Oxidising through a shallow doped layer: comments on the reaction-limited assumption

On what is being compared. A planar oxide grows from thickness X = 0 at time t = 0, at constant temperature and oxidant pressure. Each unit of oxide thickness consumes a thickness b of silicon, so the interface lies at the depth x = bX below the original silicon surface. Dopant near that surface raises the linear rate constant to

k(x) = k₀[1 + a exp(−x/L)],   (1)

where a > 0 is the fractional enhancement at the surface and L is its decay length. The profile is frozen: it stays fixed in the silicon while the interface advances through it. The reference is undoped silicon with k = k₀, oxidised for the same time to a thickness Xᵤ. The gain is ΔX = X − Xᵤ. Both samples are laterally uniform and thicker than the depth consumed.

On the rate law. Let the oxidant concentration just inside the outer oxide surface be held at C* by equilibrium with the gas, and let Cᵢ be its value at the interface. The oxidant diffuses with a constant diffusivity D and reacts at the interface in first order, with reaction velocity kₛ. Transport is taken as quasi-steady, so the same flux J crosses the oxide and feeds the reaction:

J = D(C* − Cᵢ)/X = kₛCᵢ.

If unit volume of oxide takes up N oxidant molecules, then dX/dt = J/N. Define the linear constant k = kₛC*/N and the parabolic constant B = 2DC*/N. Solving for Cᵢ and inverting the growth rate gives

Cᵢ/C* = 1/(1 + 2kX/B),   dt/dX = 1/k + 2X/B.   (2)

The dopant is taken to act on kₛ and to leave D, C*, N and b unchanged, so the two samples share one value of B.

On where the assumption enters. According to (2), the time needed to add a slice of oxide is the sum of a reaction part, dX/k, and a transport part, 2X dX/B. Reaction-limited growth means deleting the transport part, which is the same as setting Cᵢ = C*. The ratio of the deleted part to the retained one is 2kX/B. Since k stays above k₀, this ratio grows without bound with X. A statement about long times therefore has to be checked against the transport term. In what follows that term is restored and all other premises are kept.

On the two lengths. The oxide thickness that consumes one decay length of silicon is ℓ = L/b. The transport term brings in a second length, A = B/k₀. Define

u = X/ℓ,   v = Xᵤ/ℓ,   s = k₀t/ℓ,   δ = u − v = ΔX/ℓ,   ε = ℓ/A = k₀L/(bB).

With (1) inserted, the rate law (2) becomes

ds/du = 1/(1 + a exp(−u)) + 2εu.   (3)

The reaction-limited case is ε = 0.

On the reaction-limited result. For ε = 0, multiply the numerator and denominator in (3) by exp(u). The numerator is then the derivative of the denominator, and integration from u = 0 gives s = ln[(exp(u) + a)/(1 + a)], or

k₀t = (L/b) ln{[exp(bX/L) + a]/(1 + a)}.   (4)

Let the subscript 0 on u and δ mark this solution. Solving for the thickness, and using v = s for the reference, gives

u₀ = ln[(1 + a)exp(s) − a],   δ₀ = u₀ − s = ln[1 + a − a exp(−s)].   (5)

The scaled gain rises monotonically from zero towards g = ln(1 + a). The gain itself saturates at

G = ℓg = (L/b) ln(1 + a).

On restoring transport. The transport term in (3) contains no dopant parameter and integrates to εu². To separate out the effect of the dopant, define

h(u) = ln[(1 + a)/(1 + a exp(−u))],   h′(u) = a/(exp(u) + a).

This function rises from h(0) = 0 towards g, and its slope h′ is positive and decreasing. The logarithm in the reaction-limited solution equals u − h(u). The doped and undoped samples therefore obey

s = u − h(u) + εu²,   s = v + εv².   (6)

No expansion in ε has been made. The second equation has the positive root v = 2s/[1 + √(1 + 4εs)]. The right side of the first increases with u, so it has a single positive root for each s > 0.

On what still saturates. Compare the samples at equal thickness by putting v = u in (6). The transport terms cancel, and the doped sample reaches the thickness X earlier by the time (ℓ/k₀)h(X/ℓ). This lead is independent of B. Once the doped layer is consumed it saturates at

τ = G/k₀ = [L/(bk₀)] ln(1 + a).

From then on the doped sample follows the undoped growth curve shifted by τ, that is, X(t) = Xᵤ(t + τ). A fixed lead in time gives a fixed lead in thickness when that curve is a straight line. The saturation of ΔX at G thus combines two facts: the time lead saturates, and reaction-limited growth of the reference is linear. Dropping the assumption removes the second fact and leaves the first.

On the gain at equal times. Subtract the two equations (6) at the same s and factor u² − v² = (u − v)(u + v). This gives δ[1 + ε(u + v)] = h(u), or

ΔX = ℓ h(X/ℓ)/[1 + (X + Xᵤ)/A].   (7)

Transport lowers the gain in two ways. First, u − h(u) equals s − εu², which is less than s, so u < u₀ and h(u) < h(u₀) = δ₀: less of the doped layer has been consumed by the time t. Second, the denominator exceeds 1. Hence 0 < δ < δ₀ < g for every t > 0 and every finite B, and the reaction-limited gain is an upper bound.

On the first correction. At fixed s write u = u₀ + εu₁ + O(ε²) and insert this in (6). The terms of first order give [1 − h′(u₀)]u₁ + u₀² = 0. Because 1 − h′(u) = 1/(1 + a exp(−u)),

u₁ = −u₀²[1 + a exp(−u₀)].

The same step with a = 0 gives v = s − εs² + O(ε²) for the reference. The difference is

δ = δ₀ − ε{u₀²[1 + a exp(−u₀)] − s²} + O(ε²).   (8)

The expression in braces is positive because u₀ > s, in agreement with the bound just found. When the layer has been consumed, u₀ tends to s + g and the exponential term dies away. The braces then reduce to (s + g)² − s² = g(2s + g), and

ΔX ≈ G[1 − (2k₀t + G)/A].   (9)

To first order the plateau is replaced by a line that falls with slope −2k₀G/A. The relative correction to the reference thickness is k₀t/A in the same order, so the relative correction (9) to the gain is twice as large, plus G/A. The factor 2 arises because the gain is the time lead multiplied by a growth rate, and the rate responds to the derivative of the quadratic term in (6).

On the range of the expansion. The part of the lead still to be collected is g − h(u) = ln(1 + a exp(−u)), which is less than a exp(−u). For a exp(−u) ≪ g we may therefore replace h by g in (6). Both equations are then quadratics, and the difference of their roots is

δ = 2g/{√[1 + 4ε(s + g)] + √(1 + 4εs)}.   (10)

Expansion gives δ/g = 1 − ε(2s + g) + 2ε²(3s² + 3sg + g²) − …, which reproduces (9) and shows that the next term is positive. The branch point nearest to ε = 0 limits convergence to 4ε(s + g) ≤ 1, that is, to t ≤ A/(4k₀) − τ. At long times, where εs ≫ 1 and s ≫ g, equation (10) gives

ΔX ≈ (τ/2)√(B/t).   (11)

The gain tends to zero. The order of the limits matters: taking B → ∞ first and t → ∞ second gives G, while the opposite order gives zero. By (7), a gain close to G requires both a exp(−X/ℓ) ≪ g and X + Xᵤ ≪ A.

On the maximum that replaces the plateau. The gain starts at zero, is positive, and returns to zero, so it has a maximum. Differentiating (6) gives

dδ/ds = [h′(u) − 2εδ]/{[1 − h′(u) + 2εu](1 + 2εv)}.

The denominator is positive. With the subscript m marking the maximum, the numerator vanishes when

a/(exp(uₘ) + a) = 2εδₘ.   (12)

At this point the time per slice saved by the faster interface equals the time lost in crossing the thicker oxide. At any zero of the numerator its derivative with respect to s is h″(u) du/ds, which is negative. Every zero is thus a downward crossing, and there is a single maximum.

On the height of that maximum. Let ε → 0 at fixed a. Then δₘ → g, and (12) gives

uₘ ≈ Λ,   where Λ = ln[a/(2εg)].

The identity h = g + ln(1 − h′), combined with (12), gives h(uₘ) ≈ g(1 − 2ε). In the denominator of (7), u + v = 2uₘ − δₘ ≈ 2Λ − g. Collecting the terms of first order gives

ΔXₘ ≈ G[1 − ε(2Λ + 2 − g)].   (13)

The relative shortfall of the largest gain is of order ε ln(1/ε). The logarithm enters through the scaled thickness at the maximum, uₘ ≈ Λ, which grows as ε decreases at fixed a.

On the size in a phosphorus-rich polysilicon surface region. Take a model polysilicon film of assumed thickness 300 nm, with grains and grain boundaries averaged into one laterally uniform rate constant. Its phosphorus-rich surface region is represented by (1), and the reference is the same film without phosphorus. The assumed parameters are L = 5 nm, a = 3, b = 0.45, k₀ = 0.02 nm/s and B = 20 nm²/s. All the following numbers are results of this model.

The derived scales are ℓ = 11.1 nm, A = 1000 nm and ε = 0.0111. The reaction-limited plateau is G = 15.4 nm, and the time lead is τ = 770 s. The table lists the doped oxide thickness from (6), the gain from (5), from (8) and from (6), and the reduction 1 − δ/δ₀ caused by transport.

t (s) | X (nm) | reaction-limited gain (nm) | first-order gain (nm) | full gain (nm) | reduction (%)
500 | 20.7 | 11.4 | 10.8 | 10.8 | 4.6
1000 | 32.7 | 13.9 | 13.0 | 13.1 | 6.1
2000 | 52.4 | 15.2 | 13.7 | 13.8 | 8.7
4000 | 87.7 | 15.4 | 12.7 | 13.2 | 14.0
8000 | 152.2 | 15.4 | 10.2 | 11.9 | 22.6
16000 | 265.1 | 15.4 | 5.3 | 10.1 | 34.2

The first-order gain lies below the full gain in every row. Over the first three rows the largest difference is 1.3% of the full gain. The last row lies beyond the convergence limit of the expansion of (10), which is t = 1.17 × 10⁴ s.

On the largest gain in the model. Equations (6) and (12) put the maximum at t = 1970 s, where X = 51.7 nm and ΔXₘ = 13.8 nm. This is 10.1% below G. The estimate (13), with Λ = 4.58, gives a shortfall of 10.9%. Although ε is about one hundredth, the largest gain misses the plateau by about a tenth, because ε is multiplied by 2Λ + 2 − g = 9.77.

The oxidation time t runs along a logarithmic axis in the plot of the three gains, with a = 3, ℓ = 11.1 nm, k₀ = 0.02 nm/s and ε = 0.0111 held fixed. The reaction-limited gain (5) levels off at G = 15.4 nm, whereas the full gain from (6) peaks at 13.8 nm at t = 1970 s and then declines. The first-order gain (8) follows the full gain closely through the maximum but falls too steeply at later times.

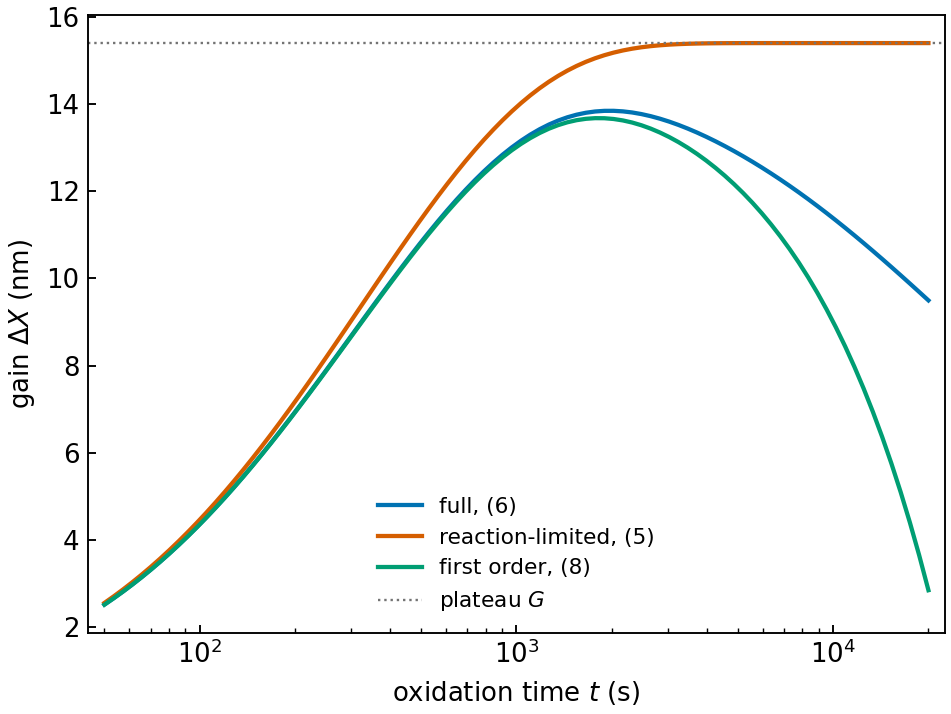

On the later decline. With h replaced by g, equation (7) gives ΔX = G/2 when X + Xᵤ = A, that is, at X = A/2 + G/4 = 504 nm. The model reaches this thickness at t = 3.71 × 10⁴ s. It has then consumed 227 nm of silicon, so the gain falls to half the plateau value before the film is used up.

On extracting the enhancement from a gain. Identifying a gain with the plateau G yields the apparent enhancement exp(ΔX/ℓ) − 1, which is less than a because δ < g. At t = 4000 s the reaction-limited gain of the model is within 0.040% of G, yet the full gain yields an apparent enhancement of 2.29 in place of 3. When ℓ and A are known, (7) removes this bias. The two thicknesses give h = (ΔX/ℓ)[1 + (X + Xᵤ)/A], and solving the definition of h for the enhancement gives

a = [exp(h) − 1]/[1 − exp(h − X/ℓ)].